Dear colleague,

The track radius that a fast Xe ion leaves in a nitride film follows two laws in a Gaussian thermal spike. With $S$ the electronic energy loss per unit path length, $S_0$ its threshold for a track, and $a$ the initial width of the spike,

$$
R^2=\begin{cases} a^2\ln(S/S_0), & S_0\le S\le e\,S_0,\\[4pt] \dfrac{a^2}{e}\,\dfrac{S}{S_0}, & S\ge e\,S_0,\end{cases}\tag{1}
$$

where $e$ is the base of natural logarithms. Below $S_0$ there is no track. I derive this twice: first by asking how hot each fixed point gets, then by following the moving edge of the hot region.

## Conventions

Let $r$ be the distance from the straight ion path, and let nothing vary along that path. The temperature rise above the initial film temperature is $\theta(r,t)$. A fraction $g$ of $S$ becomes heat, and $C$ is the heat capacity per unit volume. The material transforms wherever $\theta$ reaches a fixed value $\Delta$, without latent heat. The track is the set of all points that reach $\Delta$ at some time $t\ge 0$, and $R$ is its radius.

The initial rise is proportional to $e^{-r^2/a^2}$. Since $\int_0^\infty 2\pi r\,e^{-r^2/a^2}\,dr=\pi a^2$, a heat $gS$ per unit length requires

$$
\theta(r,0)=\frac{gS}{\pi a^2 C}\,e^{-r^2/a^2}.
$$

Define $S_0$ as the energy loss for which the initial rise on the axis equals $\Delta$:

$$
S_0=\frac{\pi a^2 C\Delta}{g},\qquad s\equiv\frac{S}{S_0}.\tag{2}
$$

Thus $s$ is the initial rise on the axis in units of $\Delta$. Both derivations show that this $S_0$ is the threshold for a track.

## First derivation: the hottest moment at a fixed point

Let the profile remain Gaussian, with squared width $w(t)$ that starts at $a^2$ and grows continuously without bound. Conservation of heat makes the height inversely proportional to $w$, so

$$
\frac{\theta}{\Delta}=s\,\frac{a^2}{w}\,e^{-r^2/w}.\tag{3}
$$

Hold $r$ fixed and use $w$ as the clock. Then

$$
\frac{\partial\ln\theta}{\partial w}=-\frac1w+\frac{r^2}{w^2}=\frac{r^2-w}{w^2}.
$$

The temperature at that point rises while $w<r^2$ and falls once $w>r^2$. There are two kinds of point.

- If $r\le a$, then $w\ge a^2\ge r^2$ from the start. The point is hottest at $t=0$.
- If $r>a$, the point first warms, and it is hottest when $w=r^2$.

Let $M(r)$ be the largest value of $\theta/\Delta$ at radius $r$. Inserting these two widths in (3) gives

$$
M(r)=\begin{cases} s\,e^{-r^2/a^2}, & r\le a,\\[4pt] \dfrac{s\,a^2}{e\,r^2}, & r>a.\end{cases}\tag{4}
$$

Both branches approach $s/e$ at $r=a$, and $M$ decreases strictly with $r$. The track is therefore the disk where $M\ge 1$.

For $s<1$ even the axis has $M(0)=s<1$, and no track forms. For $s\ge1$ the radius follows from $M(R)=1$. The value $M(a)=s/e$ decides which branch applies:

- If $1\le s\le e$, then $M(a)\le1$, so $R\le a$. The first branch gives $s\,e^{-R^2/a^2}=1$, or $R^2=a^2\ln s$.
- If $s>e$, then $M(a)>1$, so $R>a$. The second branch gives $s\,a^2/(eR^2)=1$, or $R^2=a^2s/e$.

With $s=S/S_0$ this is (1).

## Second derivation: the motion of the edge

Now start from heat conduction with a constant diffusivity $D$,

$$
\frac{\partial\theta}{\partial t}=D\left(\frac{\partial^2\theta}{\partial r^2}+\frac1r\frac{\partial\theta}{\partial r}\right),\tag{5}
$$

and impose the Gaussian form at $t=0$ alone. Insert the trial solution $\theta=A(t)\,e^{-r^2/w(t)}$ and divide by $\theta$:

$$
\frac{\dot A}{A}+\frac{r^2\dot w}{w^2}=D\left(\frac{4r^2}{w^2}-\frac4w\right).
$$

The terms in $r^2$ give $\dot w=4D$, hence $w=a^2+4Dt$. The remaining terms give $\dot A/A=-4D/w=-\dot w/w$, so $Aw$ is constant. The trial function thus solves (5) with the required initial profile. A bounded solution of the heat equation in the plane is fixed by its bounded, continuous initial data, so this is the solution sought.

Let $\rho(t)$ be the edge of the hot region, defined by $\theta(\rho(t),t)=\Delta$. Differentiating this condition in time and using (5) gives, for $\rho>0$,

$$
\dot\rho=-\frac{\partial\theta/\partial t}{\partial\theta/\partial r}
=-D\,\frac{4\rho^2/w^2-4/w}{-2\rho/w}
=2D\left(\frac{\rho}{w}-\frac1\rho\right).
$$

Multiply by $2\rho$ and write $y=\rho^2$:

$$
\dot y=4D\left(\frac yw-1\right),\qquad\text{so}\qquad \frac{dy}{dw}=\frac yw-1.\tag{6}
$$

The edge moves outward while $y>w$ and inward while $y<w$. To integrate, set $u=y/w$. Equation (6) becomes $du/dw=-1/w$. At $t=0$ the edge satisfies $s\,e^{-y/a^2}=1$, so $u$ starts at $\ln s$. Therefore

$$
u=\ln s-\ln\frac{w}{a^2},\qquad y=w\ln\frac{s\,a^2}{w}.\tag{7}
$$

The edge shrinks to the axis when $w=s\,a^2$. For $s<1$ the rise on the axis starts below $\Delta$ and decreases, so there is no edge at any time. For $s=1$ the axis just reaches $\Delta$ at $t=0$, and $R=0$.

For $s>1$ the history depends on whether $u$ starts above or below 1.

- If $1<s\le e$, then $u\le1$ at the start and $u$ decreases. The edge moves inward at all later times, so its largest squared radius is the initial one, $a^2\ln s$.
- If $s>e$, then $u>1$ at the start. The edge moves outward until $u=1$, which occurs at $w=s\,a^2/e$. There $y=w=s\,a^2/e$, and the edge then retreats.

At every instant $\theta$ decreases with $r$, so the region with $\theta\ge\Delta$ is a disk of radius $\rho$. The union of these disks is the largest of them. Its squared radius is again (1).

This route also gives the time at which the edge turns back. From $w=a^2+4Dt$,

$$
t_*=\frac{a^2}{4D}\left(\frac{S}{eS_0}-1\right),\qquad S>eS_0.\tag{8}
$$

## What each route assumes

Both routes assume cylindrical symmetry, a Gaussian initial profile, and values of $a$, $g$, $C$ and $\Delta$ that do not depend on $S$. Both omit latent heat and count every point that reached $\Delta$ as part of the track, so recovery during cooling is excluded.

**The first route** assumes that the profile stays Gaussian and that heat is conserved. It needs no conduction law and no particular $w(t)$, provided that $w$ grows continuously and without bound. The upper law depends on this growth. If $s>e$ and the width stopped at $w_{\max}<s\,a^2/e$, solving (3) for the edge would give $R^2=w_{\max}\ln(s\,a^2/w_{\max})$, which is less than $s\,a^2/e$.

**The second route** assumes linear heat conduction with constant $D$. The Gaussian form at later times and the conservation of heat are then results. The stronger premise supplies the clock in (8).

## What this means for your radii

At $S=eS_0$ both laws give $R^2=a^2$ and the same slope, $dR^2/dS=a^2/(eS_0)$. In a plot of $R^2$ against $S$, the upper law is a straight line whose extension passes through the origin and touches the logarithmic curve at $S=eS_0$.

The two laws join with equal slope at $S=eS_0$, as the plot of $R^2/a^2$ against $S/S_0$ shows for fixed $a$ and $S_0$. The track radius follows the logarithmic law up to this point and the straight line beyond it. Each law is also continued outside its own regime: the line would give a track even below the threshold $S_0$, and the logarithm would give too small a radius above $eS_0$.

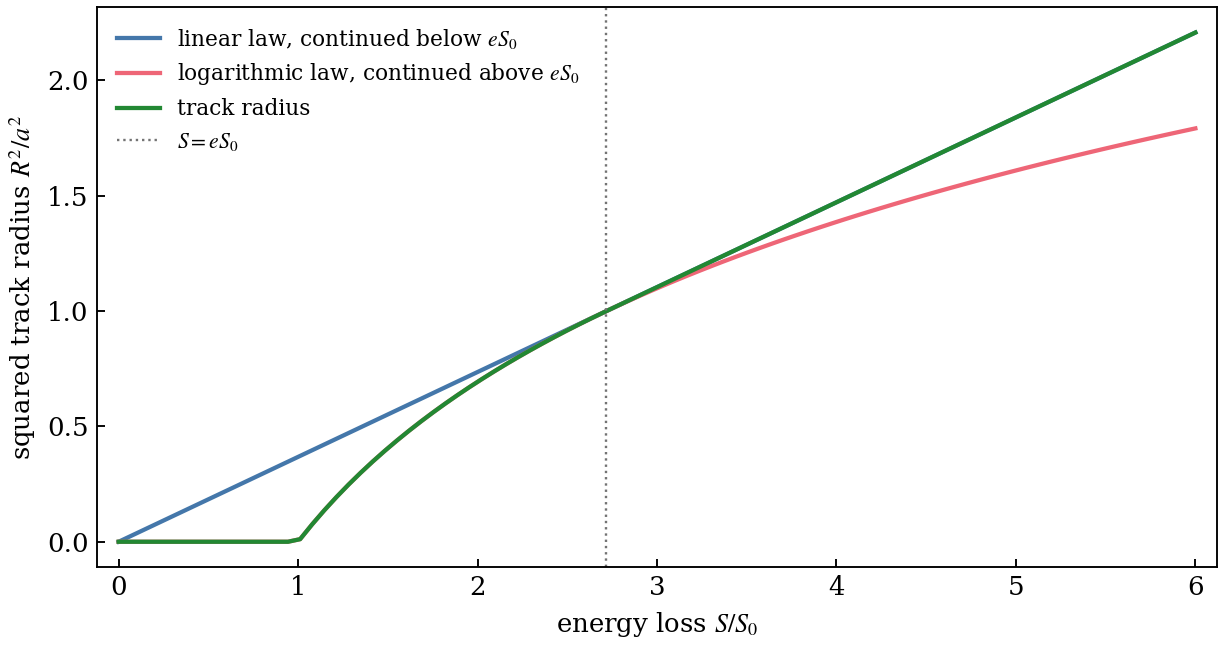

Inserting (2) in the upper law gives

$$
R^2=\frac{gS}{\pi e\,C\Delta},
$$

from which $a$ has dropped out. Radii in the upper regime alone therefore cannot determine the initial width.

For a numerical case, take a model nitride film with these assumed parameters: $a$ = 4 nm, $C$ = 3 J/(cm³ K), $\Delta$ = 2000 K, $g$ = 0.4 and $D$ = 1 mm²/s. Equation (2) gives $S_0$ = 4.71 keV/nm, and the laws meet at $eS_0$ = 12.8 keV/nm. For two assumed energy losses of the Xe ion, the model gives:

| $S$ (keV/nm) | Regime | $R$ (nm) |
|---|---|---|
| 8 | logarithmic | 2.91 |
| 20 | linear | 5.00 |

In the second case the edge turns back after 2.25 ps.

You can also run the argument backwards. Suppose one radius $R_1$ at $S_1$ lies in the lower regime and another, $R_2$ at $S_2$, in the upper one. The second reading gives $a^2=eS_0R_2^2/S_2$. Inserting this in the lower law, with $x=S_0/S_1$, leaves

$$
x\ln\frac1x=q,\qquad q=\frac{R_1^2\,S_2}{e\,R_2^2\,S_1}.
$$

The lower regime requires $1/e\le x<1$. On that interval the left side falls steadily from $1/e$ to 0, so $0<q\le1/e$ gives one root. In terms of the principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$, it is

$$
S_0=S_1\,e^{W_0(-q)}.
$$

As an illustration with made-up readings, let the same two energy losses give radii of 2.5 nm and 5.5 nm. Then $S_0$ = 6.28 keV/nm and $a$ = 5.08 nm. The inferred boundary, $eS_0$ = 17.1 keV/nm, lies between the two energy losses, so the assignment of the readings to the two regimes is consistent.